# Moment equations for rod-like defects with affine rates

A population of $\{311\}$ defects in silicon is described by one density for each number $n$ of stored interstitials. If capture and emission are affine in $n$, the equation for the moment of order $m$ contains no moment above order $m$. It also contains the fluxes at the smallest size, which the moments do not supply.

## Premises and conventions

- $f_n(t)\ge 0$ is the number of defects of size $n$ per volume, for integers $n\ge q$. The smallest size counted is $q\ge 2$.
- Defects change size by one interstitial at a time. A defect of size $n$ captures at rate $\beta_n$ and emits at rate $\epsilon_n$, with
$$\beta_n=a_0+a_1 n,\qquad \epsilon_n=e_0+e_1 n. \tag{1}$$
The coefficients do not depend on $n$. They may be continuous functions of time, for instance through the free-interstitial concentration $C(t)$.
- Defects of size $q$ form from smaller species at the rate $G$ per volume. A defect of size $q$ that emits leaves the population.
- The moments are $M_m=\sum_{n\ge q}n^m f_n$, with $n^0=1$.
- For the order $m$ considered, the series for $M_{m+1}$ converges uniformly on the closed time interval considered.

The net flux from size $n$ to size $n+1$, and the flux into the smallest size, are
$$J_n=\beta_n f_n-\epsilon_{n+1}f_{n+1}\quad(n\ge q),\qquad J_{q-1}=G-\epsilon_q f_q. \tag{2}$$
Conservation at each size gives
$$\frac{df_n}{dt}=J_{n-1}-J_n,\qquad n\ge q. \tag{3}$$

## Derivation

**Step 1: differentiate the moment.** By (1) to (3), for $n>q$ the term $n^m\,df_n/dt$ is bounded in magnitude by a constant times $n^{m+1}(f_{n-1}+f_n+f_{n+1})$. The last premise makes the series of these terms converge uniformly, so the moment may be differentiated term by term.

**Step 2: sum by parts.** For a finite upper size $N$, shifting the index in the first flux gives
$$\sum_{n=q}^{N}n^m(J_{n-1}-J_n)=q^mJ_{q-1}-N^mJ_N+\sum_{n=q}^{N-1}\left[(n+1)^m-n^m\right]J_n .$$
The magnitude of $N^mJ_N$ is at most a constant times $N^{m+1}(f_N+f_{N+1})$. Terms of a convergent series tend to zero, so this contribution vanishes as $N\to\infty$:
$$\frac{dM_m}{dt}=q^mJ_{q-1}+\sum_{n\ge q}\left[(n+1)^m-n^m\right]J_n. \tag{4}$$

**Step 3: collect the terms in $f_n$.** The emission part of the sum in (4) is, after a shift of index,
$$-\sum_{n\ge q+1}\left[n^m-(n-1)^m\right]\epsilon_n f_n .$$
Extending it to $n=q$ subtracts $[q^m-(q-1)^m]\epsilon_qf_q$, which must be added back. Together with $q^mJ_{q-1}=q^mG-q^m\epsilon_qf_q$ this leaves
$$\frac{dM_m}{dt}=q^mG-(q-1)^m\epsilon_qf_q+\sum_{n\ge q}\left\{\left[(n+1)^m-n^m\right]\beta_n-\left[n^m-(n-1)^m\right]\epsilon_n\right\}f_n. \tag{5}$$

**Step 4: insert the affine rates.** The binomial theorem gives
$$(n+1)^m-n^m=\sum_{j=0}^{m-1}\binom mj n^j,\qquad n^m-(n-1)^m=-\sum_{j=0}^{m-1}\binom mj(-1)^{m-j}n^j .$$
Multiplication by (1) raises each power by at most one. Hence
$$\boxed{\begin{aligned}\frac{dM_m}{dt}={}&q^mG-(q-1)^m\epsilon_qf_q\\&+\sum_{j=0}^{m-1}\binom mj\Big\{\left[a_0+(-1)^{m-j}e_0\right]M_j+\left[a_1+(-1)^{m-j}e_1\right]M_{j+1}\Big\}\end{aligned}} \tag{6}$$
The largest index in the sum is $j+1=m$, which proves the closure. For $m=0$ the sum is empty. The first three equations are
$$\begin{aligned}
\dot M_0&=G-\epsilon_qf_q,\\
\dot M_1&=qG-(q-1)\epsilon_qf_q+(a_0-e_0)M_0+(a_1-e_1)M_1,\\
\dot M_2&=q^2G-(q-1)^2\epsilon_qf_q+(a_0+e_0)M_0\\
&\quad+\left[a_1+e_1+2(a_0-e_0)\right]M_1+2(a_1-e_1)M_2.
\end{aligned}$$

## What the moments leave open

Let $D\ge1$ and change the population by
$$\delta f_{r+j}=\eta(-1)^{D-j}\binom Dj,\qquad j=0,\dots,D,\quad r\ge q. \tag{7}$$
If the original densities at these sizes are positive, a small enough $\eta$ keeps them positive. The sum of a polynomial in $n$ against (7) is $\eta$ times its $D$-th finite difference. Therefore every moment of order below $D$ stays fixed, while $M_D$ changes by $D!\,\eta$.

**Boundary flux.** Choose $r=q$ and $D=m+1$. Then $M_0,\dots,M_m$ stay fixed while $f_q$ changes. The moments thus do not determine the loss flux $\epsilon_qf_q$. With $G$ given, the equations for $M_0,\dots,M_m$ form a self-contained system if $\epsilon_q=0$ or if the loss flux is supplied separately.

**Faster-growing rates.** Let the rates be polynomials of degree at most $p\ge2$, with coefficients $a_p$ and $e_p$ of $n^p$, and let $M_{m+p}$ satisfy the convergence premise in place of $M_{m+1}$. Steps 1 to 3 then carry over. For $m\ge1$ the coefficient of $n^{m+p-1}$ in the braces of (5) is
$$m(a_p-e_p).$$
If $a_p\ne e_p$, use (7) with $D=m+p-1>m$ and $r>q$. The moments up to order $m$ and $f_q$ stay fixed, but the right-hand side of (5) changes by $m(a_p-e_p)D!\,\eta$. It is therefore no function of these moments and the boundary fluxes, and the closure is broken.

The condition $a_p\ne e_p$ matters. For quadratic rates with $a_2=e_2$, the quadratic parts contribute
$$a_2n^2\left[(n+1)^m-2n^m+(n-1)^m\right].$$
In the bracket the powers $n^m$ and $n^{m-1}$ cancel, so the product has degree at most $m$ and the closure survives.

## Illustration: shrinking rods

Consider a model of $\{311\}$ defects in silicon with $\rho$ interstitials per unit length, so that a rod of size $n$ has length $n/\rho$. Capture is proportional to length, with coefficient $\kappa$, and the concentration $C$ is held fixed. Emission is assumed to vanish at the smallest size:
$$\beta_n=a_1n,\quad a_1=\frac{\kappa C}{\rho},\qquad \epsilon_n=e_1(n-q),\qquad G=0 .$$
Thus $a_0=0$, $e_0=-e_1q$ and both boundary fluxes are zero. All rods start with size $n_i$.

| Quantity | Value | Status |
|---|---|---|
| $\kappa$ | 2.5 × 10⁻¹³ cm³/(s nm) | assumed |
| $C$ | 10¹¹ cm⁻³ | assumed |
| $\rho$ | 25 nm⁻¹ | assumed |
| $e_1$ | 0.003 s⁻¹ | assumed |
| $q$ | 20 | assumed |
| $n_i$ | 100 | given |
| $M_0$ | 10¹⁴ cm⁻³ | given |
| time $t$ | 300 s | given |

The first equation gives constant $M_0$. Write $\mu=M_1/M_0$ for the mean size, $V=M_2/M_0-\mu^2$ for the variance and $\lambda=e_1-a_1$. The second equation becomes
$$\dot\mu=-\lambda\mu+e_1q .$$
Here $a_1=$ 0.00100 s⁻¹ and $\lambda=$ 0.00200 s⁻¹, so $\lambda>0$. With $\mu_*=e_1q/\lambda$ and $E=e^{-\lambda t}$, the solution is
$$\mu(t)=\mu_*+(n_i-\mu_*)E. \tag{8}$$

The third equation, divided by $M_0$, is
$$\frac{\dot M_2}{M_0}=-2\lambda\frac{M_2}{M_0}+\left[a_1+(2q+1)e_1\right]\mu-e_1q .$$
Subtracting $2\mu\dot\mu$ gives
$$\dot V=-2\lambda V+(a_1+e_1)\mu-e_1q .$$
Since $e_1q=\lambda\mu_*$, the source term equals $2a_1\mu_*+(a_1+e_1)(n_i-\mu_*)E$. Multiplying by $e^{2\lambda t}$ and integrating from $V(0)=0$ yields
$$V(t)=\frac{a_1\mu_*}{\lambda}(1-E^2)+\frac{(a_1+e_1)(n_i-\mu_*)}{\lambda}E(1-E). \tag{9}$$

The integration from $V(0)=0$ to (9) is illustrated by the plot of $V$ and its two terms against time, with $a_1=$ 0.00100 s⁻¹, $e_1=$ 0.003 s⁻¹, $q=$ 20 and $n_i=$ 100 held fixed. The second term rises and then decays, so the variance passes through a maximum. It then falls towards $a_1\mu_*/\lambda=$ 15, the limit of the first term.

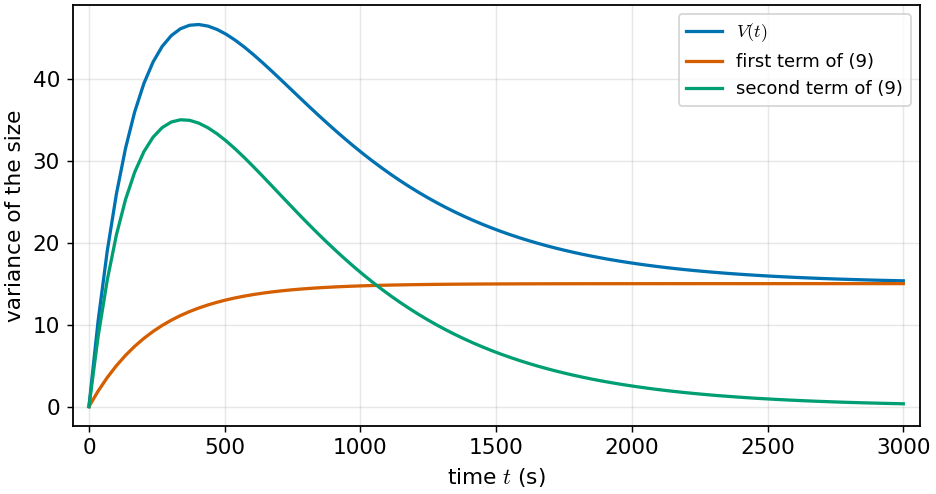

At the stated time, (8) and (9) give:

- The mean size is 68.417, so the mean length has fallen from 4 nm to 2.74 nm.
- The variance is 45.149, and the standard deviation of the length is 0.269 nm.
- The rods have released a net 3.16 × 10¹⁵ interstitials per cm³, which the sink that fixes $C$ must take up.

As a check, the size-resolved equations (3) were integrated by a matrix exponential for the 120 sizes from 20 to 139, with capture out of the largest size treated as loss. They give a mean size of 68.417 and a variance of 45.149. In this model, two moment equations at constant $M_0$ reproduce the mean and variance of the size-resolved system. The numerical values belong to the model with its assumed parameters.